\section*{Problem}

A copper precursor CuXL carries an anionic ligand X and a neutral ligand L. On a copper surface it exchanges L for a surface site $*$, and pairs of adsorbed CuX then disproportionate:
\begin{align}
\mathrm{CuXL(g)} + {*} &\rightleftharpoons \mathrm{CuX}{*} + \mathrm{L(g)}, \label{eq:exch}\\
2\,\mathrm{CuX}{*} &\rightarrow \mathrm{Cu(s)} + \mathrm{CuX_2(g)} + 2\,{*}. \label{eq:disp}
\end{align}
(a) Find the coverage of CuX when the exchange is equilibrated. (b) Derive the copper deposition rate. (c) Find the reaction orders in precursor and in free ligand. (d) State how fast the exchange must be. (e) Apply the rate law to a deep via in which the released ligand accumulates. (f) Evaluate the result for a model via.

\section*{Premises and conventions}

\begin{enumerate}
\item The surface has $N_s$ equivalent sites per area. Each site is vacant or holds one CuX. The species CuXL, L and CuX$_2$ occupy no sites. A deposited copper atom becomes part of the surface, and $N_s$ stays constant during growth.
\item The gases are ideal. The partial pressure of CuXL is $P$ and that of L is $P_L$, both taken at the surface and both positive.
\item The exchange is elementary in both directions. A vacant site fills at the rate $a=k_1P$, and an occupied site loses its CuX by recombination with L at the rate $b=k_{-1}P_L$. Neither rate depends on the neighbouring sites.
\item Each site has $\nu$ nearest neighbours. Two CuX on neighbouring sites react by step \eqref{eq:disp} at the rate $w$ per pair. The product CuX$_2$ leaves and does not return, so the step is irreversible.
\item The exchange is fast compared with the pair reaction. Part (d) turns this into an inequality.
\end{enumerate}

The coverage $\theta$ is the fraction of sites that hold CuX, and the vacant fraction is $1-\theta$. The rate $R$ counts copper atoms deposited per area and time. It does not count precursor molecules consumed, which are twice as many.

\section*{(a) Coverage at exchange equilibrium}

With the pair reaction left out, the coverage changes by filling and emptying alone:
\begin{equation}
\frac{d\theta}{dt}=a(1-\theta)-b\,\theta .
\label{eq:fill}
\end{equation}
At equilibrium the two terms cancel. Inserting $a$ and $b$ gives the law of mass action for step \eqref{eq:exch},
\begin{equation}
K\equiv\frac{k_1}{k_{-1}}=\frac{\theta\,P_L}{(1-\theta)\,P}.
\label{eq:K}
\end{equation}
One gas molecule stands on each side of the exchange, so the pressure units cancel and $K$ is dimensionless. Multiplying out,
\begin{equation}
KP-KP\,\theta=P_L\,\theta ,
\end{equation}
and collecting the terms in $\theta$ gives
\begin{equation}
\theta_e=\frac{KP}{P_L+KP}=\frac{a}{a+b}.
\label{eq:theta}
\end{equation}
The subscript $e$ marks exchange equilibrium. The free ligand lowers the coverage although it occupies no site: it acts by driving step \eqref{eq:exch} backwards.

\section*{(b) Rate of copper deposition}

The pair reaction needs two occupied neighbours, so the probability of that event is required. Let $n_i=1$ if site $i$ is occupied and $n_i=0$ if it is vacant. For two neighbours $i$ and $j$, the product $n_in_j$ equals 1 when both are occupied. This state forms when the one vacant site of a half-filled pair fills, and it is lost when either of the two sites empties. Averaging over the surface,
\begin{equation}
\frac{d\langle n_in_j\rangle}{dt}
=a\langle(1-n_i)n_j\rangle+a\langle n_i(1-n_j)\rangle-2b\langle n_in_j\rangle .
\end{equation}
Expanding the brackets and using $\langle n_i\rangle=\langle n_j\rangle=\theta$ gives
\begin{equation}
\frac{d\langle n_in_j\rangle}{dt}=2a\theta-2(a+b)\langle n_in_j\rangle .
\end{equation}
In the stationary state $\theta=\theta_e$, and therefore
\begin{equation}
\langle n_in_j\rangle=\frac{a}{a+b}\,\theta_e=\theta_e^2 .
\label{eq:pair}
\end{equation}
The square thus follows from the independence of the sites under fast exchange.

It remains to count the pairs. Each of the $N_s$ sites per area has $\nu$ neighbours, and each pair belongs to two sites, so there are $\nu N_s/2$ neighbour pairs per area. A fraction $\theta_e^2$ of them is doubly occupied, and each of these reacts at the rate $w$. One event deposits one copper atom. Hence
\begin{equation}
R=\frac{\nu N_s}{2}\,w\,\theta_e^2=k\,\theta_e^2,
\qquad k=\frac{\nu wN_s}{2}.
\label{eq:k}
\end{equation}
Inserting \eqref{eq:theta} gives the rate law
\begin{equation}
\boxed{\,R=k\left(\frac{KP}{P_L+KP}\right)^{2}\,}
\label{eq:law}
\end{equation}
The constant $k$ has the unit of $R$ and equals the copper rate on a fully covered surface.

The stoichiometry follows by adding twice step \eqref{eq:exch} to step \eqref{eq:disp}:
\begin{equation}
2\,\mathrm{CuXL}\rightarrow\mathrm{Cu}+\mathrm{CuX_2}+2\,\mathrm{L}.
\label{eq:net}
\end{equation}
In steady growth the surface therefore consumes CuXL at the rate $2R$ and releases L at the same rate $2R$. Half of the copper supplied by the consumed precursor stays in the film, and the other half leaves as CuX$_2$.

\section*{(c) Reaction orders}

The order in one gas is the logarithmic derivative of $R$ with respect to its pressure, with the other pressure and the temperature held fixed. The logarithm of \eqref{eq:law} is
\begin{equation}
\ln R=\ln k+2\ln(KP)-2\ln(P_L+KP).
\end{equation}
Differentiation with respect to $\ln P$ gives the order in precursor,
\begin{equation}
n_P=2-\frac{2KP}{P_L+KP}=\frac{2P_L}{P_L+KP}=2(1-\theta_e).
\label{eq:nP}
\end{equation}
Differentiation with respect to $\ln P_L$ gives the order in free ligand,
\begin{equation}
n_L=-\frac{2P_L}{P_L+KP}=-2(1-\theta_e).
\label{eq:nL}
\end{equation}
Both orders are set by the vacant fraction. As $KP/P_L$ rises from zero to infinity, $\theta_e$ rises from 0 to 1. The order in precursor then falls from 2 to 0, and the order in ligand rises from $-2$ to 0. The two limiting forms are
\begin{equation}
R\to k\,\frac{K^2P^2}{P_L^2}\quad(KP\ll P_L),
\qquad
R\to k\quad(KP\gg P_L).
\end{equation}
At $KP=P_L$ half of the sites are occupied, the orders are $1$ and $-1$, and $R=k/4$.

The sum $n_P+n_L$ vanishes at every composition. Multiplying both pressures by one factor therefore leaves $R$ unchanged, as \eqref{eq:law} also shows directly: it contains the pressures through the ratio $P/P_L$.

The two constants can be separated by taking the inverse square root of \eqref{eq:law}:
\begin{equation}
\frac{1}{\sqrt R}=\frac{1}{\sqrt k}+\frac{1}{K\sqrt k}\,\frac{P_L}{P}.
\end{equation}
A plot of $1/\sqrt R$ against $P_L/P$ at fixed temperature is a straight line. Its intercept gives $k$, and the intercept divided by the slope gives $K$.

\section*{(d) Required speed of the exchange}

Let $\kappa=k/N_s$ be the copper rate per site at full coverage. For this estimate the pair probability is taken as $\theta^2$ also at a finite exchange rate, which is an additional closure premise. Each event removes two CuX, so the steady coverage obeys
\begin{equation}
0=a(1-\theta)-b\,\theta-2\kappa\theta^2 .
\label{eq:steady}
\end{equation}
Dividing by $a+b$ and using $\theta_e=a/(a+b)$,
\begin{equation}
\theta_e-\theta=\frac{2\kappa\theta^2}{a+b}.
\end{equation}
The right side is positive, so $\theta<\theta_e$. Replacing $\theta$ by the larger $\theta_e$ on the right gives a bound on the relative deficit $\delta$ of the coverage:
\begin{equation}
\delta\equiv\frac{\theta_e-\theta}{\theta_e}<\frac{2\kappa\theta_e}{a+b}.
\end{equation}
The rate is proportional to $\theta^2=\theta_e^2(1-\delta)^2$. Its relative deficit is $1-(1-\delta)^2=2\delta-\delta^2$, which is smaller than $2\delta$. Hence
\begin{equation}
1-\frac{\theta^2}{\theta_e^2}<\frac{4\kappa\theta_e}{a+b}.
\label{eq:bound}
\end{equation}

Equilibration of the exchange itself is a separate demand, because the forward and backward rates must nearly cancel. Dividing \eqref{eq:steady} by $b\theta$ gives their ratio,
\begin{equation}
\frac{a(1-\theta)}{b\,\theta}=1+\frac{2\kappa\theta}{b}.
\label{eq:ratio}
\end{equation}
The exchange is equilibrated when $2\kappa\theta\ll b=k_{-1}P_L$. Since $b<a+b$, this condition also makes the bound \eqref{eq:bound} small. The limit $P_L\to0$ in part (c) is accordingly taken within the rate law, that is, after the exchange rates have been made large at fixed $K$.

\section*{(e) Ligand accumulation in a deep via}

Consider a straight via of cross-section $A$ and wall perimeter $S$, closed at the bottom, with depth coordinate $z$ measured from the mouth. Copper covers the walls and the bottom. The following premises are added: the temperature is uniform, the transport is steady, the cross-section is constant, and molecules collide with the walls and not with each other. The walls scatter both gases diffusely.

The flux of species $i$ along $z$ is then
\begin{equation}
J_i=-\frac{D_i}{k_BT}\frac{dP_i}{dz},
\qquad
D_i=g\,\bar v_i,
\qquad
\bar v_i=\sqrt{\frac{8k_BT}{\pi m_i}} .
\end{equation}
The length $g$ depends on the shape of the via and is the same for both gases. The mean speed $\bar v_i$ follows from the Maxwell distribution for the molecular mass $m_i$.

By \eqref{eq:net}, the wall takes up CuXL and releases L at equal rates:
\begin{equation}
A\frac{dJ_P}{dz}=-2SR,\qquad A\frac{dJ_L}{dz}=+2SR .
\end{equation}
Adding the two equations shows that $J_P+J_L$ is independent of $z$. At the bottom each CuXL consumed also sends back one L, so the sum is zero there, and hence at every depth:
\begin{equation}
D_P\frac{dP}{dz}+D_L\frac{dP_L}{dz}=0 .
\end{equation}
Let $P_0$ and $P_{L0}$ be the pressures at the mouth. Integration from the mouth to depth $z$ gives
\begin{equation}
P_L=P_{L0}+s\,(P_0-P),
\qquad
s=\frac{D_P}{D_L}=\sqrt{\frac{m_L}{m_P}} .
\label{eq:PL}
\end{equation}
Precursor depletion thus fixes the ligand pressure without any knowledge of the depth profile. A lighter ligand escapes faster and accumulates less.

With the constant $C=P_{L0}+sP_0$, equation \eqref{eq:PL} reads $P_L=C-sP$. Inserted into \eqref{eq:law}, it gives the rate at the depth where the precursor pressure is $P$:
\begin{equation}
R=k\left[\frac{KP}{C+(K-s)P}\right]^2 .
\label{eq:via}
\end{equation}
Along the via both pressures vary together. The apparent order is therefore the total logarithmic derivative,
\begin{equation}
n_{\mathrm{via}}=\frac{d\ln R}{d\ln P}
=2-\frac{2(K-s)P}{C+(K-s)P}
=\frac{2C}{C+(K-s)P}.
\label{eq:nvia}
\end{equation}
The denominator equals $P_L+KP$ and is positive. For $K=s$ the rate along the via is of second order in $P$. For $K>s$ the apparent order is below 2. For $K<s$ it exceeds 2, although the order at fixed ligand pressure, \eqref{eq:nP}, stays below 2. The excess arises because each loss of precursor is accompanied by a gain of inhibitor.

\section*{(f) Numerical illustration}

A model precursor of mass 370 amu releases a ligand of mass 100 amu. At the mouth of the via the pressures are $P_0=$ 10 Pa and $P_{L0}=$ 0.5 Pa. At the bottom the precursor pressure is given as 4 Pa. The model uses the assumed parameters $K=$ 0.2, $\kappa=$ 2 s$^{-1}$, $N_s=$ 10 nm$^{-2}$ and $k_{-1}=$ 500 Pa$^{-1}$\,s$^{-1}$. The rate constant is then $k=N_s\kappa=$ 20 nm$^{-2}$\,s$^{-1}$.

\textbf{Ligand pressure.} The ratio of diffusivities is $s=$ 0.520. Equation \eqref{eq:PL} gives a ligand pressure of 3.62 Pa at the bottom, which is 7.24 times the value at the mouth.

\textbf{Coverage, rate and orders.} Equations \eqref{eq:theta}, \eqref{eq:law}, \eqref{eq:nP} and \eqref{eq:nvia} give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mouth & Bottom\\
\hline
$P$ (Pa) & 10 & 4\\
$P_L$ (Pa) & 0.5 & 3.62\\
$\theta_e$ & 0.800 & 0.181\\
$R$ (nm$^{-2}$\,s$^{-1}$) & 12.8 & 0.655\\
$n_P=-n_L$ & 0.400 & 1.64\\
$n_{\mathrm{via}}$ & 4.56 & 2.58\\
\hline
\end{tabular}
\end{center}

Here $K<s$, and the apparent order along the via exceeds 2 at both ends, as derived in part (e).

\textbf{Check of equilibration.} At the mouth the bound \eqref{eq:bound} on the relative rate deficit is 0.512 \%. The excess of the forward over the backward exchange rate in \eqref{eq:ratio} is below 1.28 \%. Both bounds are smaller at the bottom, so the rate law applies at both ends of this model via to within these margins.

\textbf{Effect of the ligand.} The bottom-to-mouth ratio of the copper rates is 0.0512. To separate its causes, first lower the precursor pressure to its bottom value while the ligand pressure stays at 0.5 Pa. This multiplies the rate by 0.592. Then raise the ligand pressure to its bottom value. This multiplies the rate by a further 0.0865. The second factor is the smaller one: in this model via, the accumulated ligand slows growth at the bottom more than the loss of precursor does.

The two rate curves coincide at the mouth and separate as the precursor is depleted, with the lower curve including the accumulated ligand. They show $R$ against the local precursor pressure $P$, from 10 Pa at the mouth down to 4 Pa at the bottom, for $K=$ 0.2, $k=$ 20 nm$^{-2}$\,s$^{-1}$ and $s=$ 0.520. On the upper curve the ligand pressure is held at its mouth value of 0.5 Pa, so its fall is due to the loss of precursor alone.

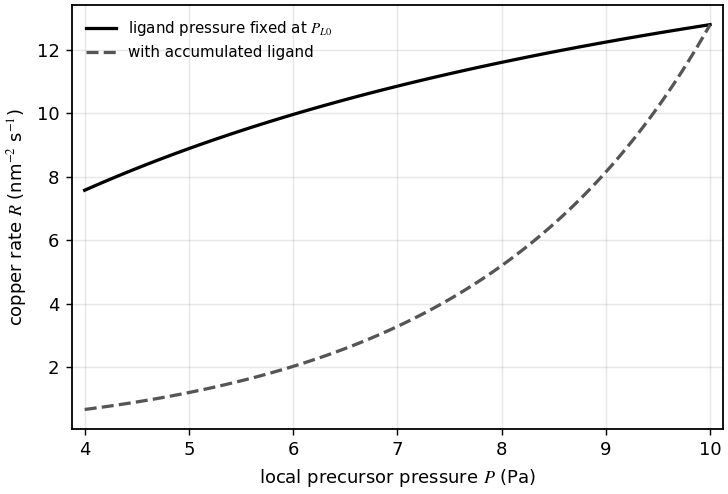

